# Tunnelling factor of a parabolic barrier and the crossover temperature for hydrogen transfer on a surface

A surface hydroxyl on aluminium oxide gives its proton to a methyl ligand bound to aluminium, and methane leaves. Let $x$ be the transfer coordinate, $m$ its effective mass, and

$$V(x)=V_0-\tfrac12 m\omega_b^2x^2$$

the potential along it, with $V_0$ counted from the floor of the reactant energies. Put $u=\hbar\omega_b/(kT)$. The quantum rate is the classical rate over the same barrier times

$$\kappa=\frac{u/2}{\sin(u/2)},\qquad 0<u<2\pi ,\qquad T_c=\frac{\hbar\omega_b}{2\pi k}.$$

At high temperature $\kappa\to1+u^2/24$; as $T$ falls to $T_c$, $\kappa$ diverges. The comments below prove this twice and apply it to a model of the transfer.

## Comment 1. On "the quantum rate over the classical rate"

The ratio needs one definition that serves both proofs. Measure length in $\sqrt{\hbar/(m\omega_b)}$, momentum in $\sqrt{m\hbar\omega_b}$, time in $1/\omega_b$, and energy from the barrier top in $\hbar\omega_b$. The scaled quantities are $q$, $p$, $\tau$ and $\varepsilon$, with $[q,p]=i$ and

$$H=\tfrac12(p^2-q^2).$$

Let the transfer coordinate separate from all others near the barrier top, and let $Q_\perp$ be the partition function of the others there. With reactants in thermal equilibrium and reactant partition function $Q_r$, the rate coefficient $k_r$ obeys

$$k_rQ_r=\omega_b\,Q_\perp\,e^{-V_0/kT}\,N ,$$

where $N$ is the scaled thermal flux from left to right. Classically, a phase-space cell has the size $2\pi$, and every crossing of $q=0$ with $p>0$ counts once:

$$N_{\rm cl}=\int_0^\infty\frac{dp}{2\pi}\,p\,e^{-up^2/2}=\frac1{2\pi u}.$$

The tunnelling factor is $\kappa=N/N_{\rm cl}=2\pi u\,N$. Since $Q_\perp$ is common to both rates, it cancels.

# First derivation: transmission at fixed energy

## Comment 2. On "the transmission probability of a parabola is known"

It follows in a few lines from a change of variables. Define

$$a=\frac{p+q}{\sqrt2},\qquad b=\frac{p-q}{\sqrt2},\qquad [a,b]=i,\qquad H=\tfrac12(ab+ba).$$

The equations of motion $\dot q=p$, $\dot p=q$ give $a(\tau)=a\,e^{\tau}$ and $b(\tau)=b\,e^{-\tau}$. Because $q=(a-b)/\sqrt2$, the sign of $a$ tells where the particle ends, and the sign of $b$ tells where it began:

- $a>0$: it ends on the right;
- $b>0$: it began on the left.

In the $a$ representation $b=-i\,d/da$, so the eigenvalue equation is of first order:

$$-i\left(a\frac{d}{da}+\frac12\right)\phi=\varepsilon\phi .$$

On each half-line its solution is a constant times $|a|^{-1/2+i\varepsilon}$. The constants $c_+$ for $a>0$ and $c_-$ for $a<0$ are still free.

## Comment 3. On "impose an incoming wave from the left"

The condition is that $\phi$ contains $b>0$ alone:

$$\phi(a)=\int_0^\infty\frac{db}{\sqrt{2\pi}}\,e^{iab}\,\tilde\phi(b).$$

Such a function continues analytically into the upper half of the complex $a$ plane, where $e^{iab}$ decays. Hence $\phi$ is the boundary value of one power, $a^{-1/2+i\varepsilon}$, taken from above. To reach the negative half-line, go round the origin through the upper half-plane, where $a=|a|e^{i\pi}$:

$$\frac{c_-}{c_+}=e^{i\pi(-1/2+i\varepsilon)}=-i\,e^{-\pi\varepsilon}.$$

With $s=\ln|a|$, the function $\sqrt{|a|}\,\phi$ is a plane wave $e^{i\varepsilon s}$ on either half-line, and $s$ grows at the same unit speed on both. The outgoing probabilities therefore stand in the ratio $|c_-|^2/|c_+|^2=e^{-2\pi\varepsilon}$. They add to one, so the transmitted part is

$$P(\varepsilon)=\frac1{1+e^{-2\pi\varepsilon}} .$$

At the barrier top $P=1/2$. The sum rule $P(\varepsilon)+P(-\varepsilon)=1$ says that reflection above the top mirrors tunnelling below it.

## Comment 4. On "average over the Boltzmann distribution"

A stream of particles with momentum spacing $dp/2\pi$ and speed $d\varepsilon/dp$ brings $d\varepsilon/2\pi$ arrivals per unit of scaled time. Weight each with its Boltzmann factor and its transmission probability:

$$N=\frac1{2\pi}\int_{-\infty}^{\infty}\frac{e^{-u\varepsilon}}{1+e^{-2\pi\varepsilon}}\,d\varepsilon\equiv\frac{J}{2\pi}.$$

At large positive $\varepsilon$ the integrand falls as $e^{-u\varepsilon}$. At large negative $\varepsilon$ it behaves as $e^{(2\pi-u)\varepsilon}$. Both ends converge if $0<u<2\pi$.

For $J$, integrate round the rectangle between the real axis and the line $\mathrm{Im}\,\varepsilon=1$. The denominator has period $i$, so the upper side contributes $-e^{-iu}J$, and the vertical sides vanish as they move outward. The enclosed pole at $\varepsilon=i/2$ has residue $e^{-iu/2}/(2\pi)$. Thus

$$(1-e^{-iu})J=i\,e^{-iu/2},\qquad J=\frac{i}{e^{iu/2}-e^{-iu/2}}=\frac1{2\sin(u/2)} .$$

With $\kappa=2\pi uN=uJ$ the result is

$$\kappa=\frac{u/2}{\sin(u/2)} .$$

# Second derivation: flux correlation in time

## Comment 5. On "the rate is a time integral of a flux correlation function"

This route uses neither stationary states nor $P(\varepsilon)$. Let $\eta(q)$ be the step function, one for $q>0$ and zero for $q<0$. Its rate of change is the flux operator

$$F=i[H,\eta]=\tfrac12\left(p\,\delta(q)+\delta(q)\,p\right).$$

The thermal flux that ends on the right is

$$N=\mathrm{Tr}\left[e^{-uH}F\,\eta_\infty\right],\qquad \eta_\infty=\lim_{\tau\to\infty}e^{iH\tau}\eta\,e^{-iH\tau}.$$

Since $q(\tau)=q\cosh\tau+p\sinh\tau$, the limit $\eta_\infty$ depends on the sign of $p+q$. Time evolution multiplies $p+q$ by a positive number, which leaves that sign unchanged. So $\eta_\infty$ commutes with $H$, and half of the Boltzmann operator may be moved to the other side of $F$:

$$N=\lim_{\tau\to\infty}\mathrm{Tr}\left[e^{-uH/2}Fe^{-uH/2}\,e^{iH\tau}\eta\,e^{-iH\tau}\right].$$

At $\tau=0$ this trace is zero. The position kernel of $e^{-uH/2}Fe^{-uH/2}$ is antisymmetric, because $e^{-uH/2}$ has a real symmetric kernel and $F$ an antisymmetric one; its diagonal therefore vanishes. The time derivative of $\eta$ is $F$, and integration gives

$$N=\int_0^\infty C(\tau)\,d\tau,\qquad C(\tau)=\mathrm{Tr}\left[F\,U^\dagger F\,U\right],\qquad U=e^{-iH(\tau-i\theta)},\quad \theta=\frac u2 .$$

## Comment 6. On "insert the propagator"

For the inverted oscillator, the kernel of $e^{-iHz}$ is

$$K(q,q';z)=\frac1{\sqrt{2\pi i\sinh z}}\exp\left\{\frac{i\left[(q^2+q'^2)\cosh z-2qq'\right]}{2\sinh z}\right\}.$$

Differentiation confirms $i\,\partial_zK=-\tfrac12\partial_q^2K-\tfrac12q^2K$, and for $z\to0$ the kernel becomes that of a free particle, which tends to $\delta(q-q')$. Here $z=\tau-i\theta$.

Between two functions the flux operator acts as

$$\langle f|F|g\rangle=\frac1{2i}\left(\bar f g'-\bar f'g\right)_{q=0}.$$

Two flux operators yield four terms:

$$C=-\tfrac14\left[\bar K_{q'}K_q+\bar K_qK_{q'}-\bar KK_{qq'}-K\bar K_{qq'}\right]_{q=q'=0},$$

where subscripts denote derivatives. The exponent is quadratic, so first derivatives vanish at the origin. The mixed derivative is $K_{qq'}=-iK/\sinh z$. What remains is

$$C=\tfrac12\,\mathrm{Re}\left(\bar KK_{qq'}\right)=\frac1{4\pi|\sinh z|}\,\mathrm{Re}\,\frac{-i}{\sinh z}.$$

## Comment 7. On "do the time integral"

Separate the hyperbolic sine:

$$\sinh(\tau-i\theta)=\sinh\tau\cos\theta-i\cosh\tau\sin\theta,\qquad |\sinh(\tau-i\theta)|^2=\sinh^2\tau+\sin^2\theta .$$

This makes the correlation function

$$C(\tau)=\frac{\sin\theta\,\cosh\tau}{4\pi\left(\sinh^2\tau+\sin^2\theta\right)^{3/2}} .$$

It is positive for $0<\theta<\pi$. With $y=\sinh\tau$,

$$N=\frac{\sin\theta}{4\pi}\int_0^\infty\frac{dy}{(y^2+\sin^2\theta)^{3/2}}=\frac{\sin\theta}{4\pi}\,\frac1{\sin^2\theta}=\frac1{4\pi\sin\theta}.$$

Multiplication by $2\pi u$ gives $\kappa=(u/2)/\sin(u/2)$ again.

# Limits and meaning

## Comment 8. On "reduces to $1+u^2/24$"

Euler's product for the sine gives

$$\kappa=\prod_{n=1}^{\infty}\left(1-\frac{u^2}{4\pi^2n^2}\right)^{-1}=\prod_{n=1}^{\infty}\left(1-\frac{T_c^2}{n^2T^2}\right)^{-1}.$$

To second order in $u$ the factors add $\frac{u^2}{4\pi^2}\sum_n n^{-2}=u^2/24$. Every factor expands in a geometric series with positive terms. Hence $1+u^2/24$ is a lower bound on $\kappa$ for $0<u<2\pi$.

The factor $n=1$ carries the divergence. Since $u/2=\pi T_c/T$, expansion of the sine about $\pi$ yields

$$\kappa\simeq\frac{T_c}{T-T_c}\qquad(T\to T_c\text{ from above}).$$

The full factor $\kappa$ is compared with its high-temperature form $1+u^2/24$ and its form near the crossover, $T_c/(T-T_c)$, all plotted against $T/T_c$, so that no other parameter remains. The high-temperature form approaches $\kappa$ from below as $T$ rises but misses the divergence. The other form follows the divergence and falls increasingly short of $\kappa$, in ratio, away from $T_c$.

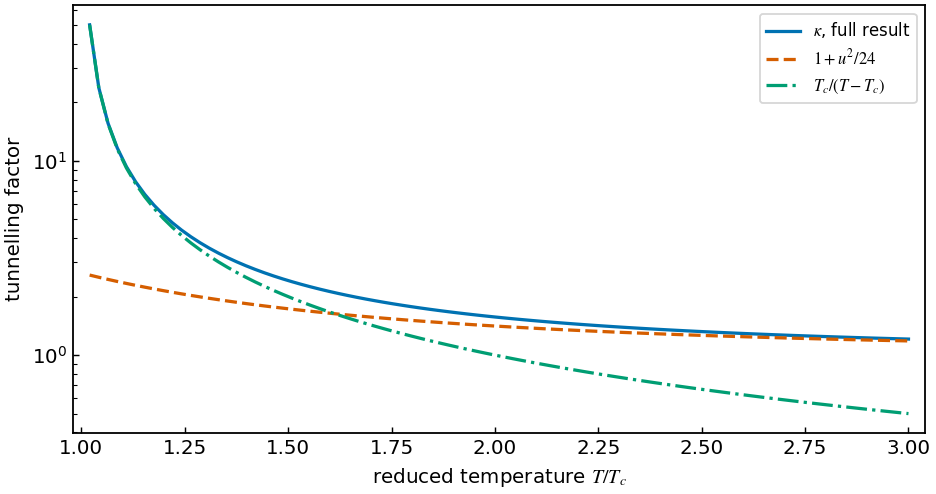

## Comment 9. On "crossover"

Two temperatures should be kept apart. The integrand of $J$ is largest where its logarithmic derivative vanishes, which means $1-P(\varepsilon^*)=u/2\pi$, or

$$\varepsilon^*=\frac1{2\pi}\ln\left(\frac{2\pi}{u}-1\right)=\frac1{2\pi}\ln\left(\frac{T}{T_c}-1\right).$$

At $T=2T_c$ this energy passes through the barrier top. Below $2T_c$ the most heavily weighted energy lies under the top, and as $T\to T_c$ it runs to $-\infty$. The crossover temperature thus marks where the parabola no longer fixes a finite dominant energy.

Below $T_c$ the integral for $N$ diverges. For $2\pi<u<4\pi$ the closed formula gives a negative number, whereas a transmitted flux cannot be negative, so the formula is no rate factor there.

## Comment 10. On "diverges"

The divergence comes from the energies without a floor. Keep $P(\varepsilon)$, but let the reactant energies start at $\varepsilon=-v$ with $v=V_0/(\hbar\omega_b)$. At $T=T_c$ the factor becomes

$$\kappa_v(T_c)=2\pi\int_{-v}^{\infty}\frac{d\varepsilon}{1+e^{2\pi\varepsilon}}=\ln\left(1+e^{2\pi v}\right),$$

which is finite. Above $T_c$, the floor removes

$$\kappa-\kappa_v=u\int_{-\infty}^{-v}\frac{e^{(2\pi-u)\varepsilon}}{1+e^{2\pi\varepsilon}}\,d\varepsilon<\frac{u}{2\pi-u}\,e^{-(2\pi-u)v}.$$

# The hydroxyl–methyl transfer as a model

## Comment 11. On "put in the numbers"

Take $T=$ 450 K. The barrier frequency is an assumed parameter, $\omega_b/(2\pi c)=$ 1200 cm$^{-1}$ with $c$ the speed of light, and so is the barrier height, $V_0=$ 0.6 eV. The numbers below belong to this model.

The barrier quantum is $\hbar\omega_b=$ 149 meV, and the crossover temperature is $T_c=$ 275 K. At the reaction temperature $u=$ 3.84 and $\kappa=$ 2.04. Two further temperatures show the approach to $T_c$; the last column is $\varepsilon^*$ in energy units, counted from the barrier top.

| $T$ (K) | $u$ | $\kappa$ | $1+u^2/24$ | $\hbar\omega_b\varepsilon^*$ (meV) |
|---|---|---|---|---|
| 600 | 2.88 | 1.45 | 1.35 | 3.99 |
| 450 | 3.84 | 2.04 | 1.61 | −10.7 |
| 300 | 5.76 | 11.0 | 2.38 | −56.6 |

At 450 K the model lies between $T_c$ and $2T_c$: the factor is finite, and the most heavily weighted energy is below the top.

The energy floor changes $\kappa$ at 450 K by less than 8.1 × 10⁻⁵, by the bound of Comment 10. At 300 K the same bound is 1.3. At $T_c$ itself the model with a floor gives $\kappa_v=$ 25.3.

## Comment 12. On "replace hydrogen by deuterium"

Let the moving mass be that of the transferred atom, 1.0078 amu for hydrogen and 2.0141 amu for deuterium, and keep the potential. Since $m\omega_b^2$ is then fixed, $\omega_b\propto m^{-1/2}$, and both $u$ and $T_c$ shrink by $\sqrt{m_{\rm H}/m_{\rm D}}$. For deuterium this gives $T_c=$ 194 K and, at 450 K, $\kappa_{\rm D}=$ 1.39.

The tunnelling part of the isotope ratio is $\kappa_{\rm H}/\kappa_{\rm D}=$ 1.47. The full rate ratio also contains the ratio of $Q_\perp/Q_r$ for the two isotopes, which $\kappa$ does not include.

# What each route assumes

**Both routes** take one separable coordinate, a parabola at all distances, thermally populated reactants and no exchange of energy with other modes during the crossing. They share the classical flux $1/(2\pi u)$ as reference.

**The first route** assumes scattering at fixed energy: each incoming state has a sharp $\varepsilon$ and a transmission probability, and the thermal flux is their weighted sum. It extends the energies to $-\infty$. Its condition $u<2\pi$ is the convergence of that sum at low energy.

**The second route** assumes that the rate is the long-time limit of the flux–step correlation, and that the Gaussian kernel represents evolution in complex time. For $u<\pi$ the thermal kernel $K(q,q';-i\theta)$ decays as $e^{-(q^2/2)\cot\theta}$ at large $|q|$ with $q'=0$. For $\pi\le u<2\pi$ it does not, and the route takes $N$ as the analytic continuation in $u$. The time integral stays finite up to $\theta=\pi$, where $\sinh(\tau-i\theta)$ vanishes at $\tau=0$. That singularity sets the same temperature $T_c$ as the energy integral.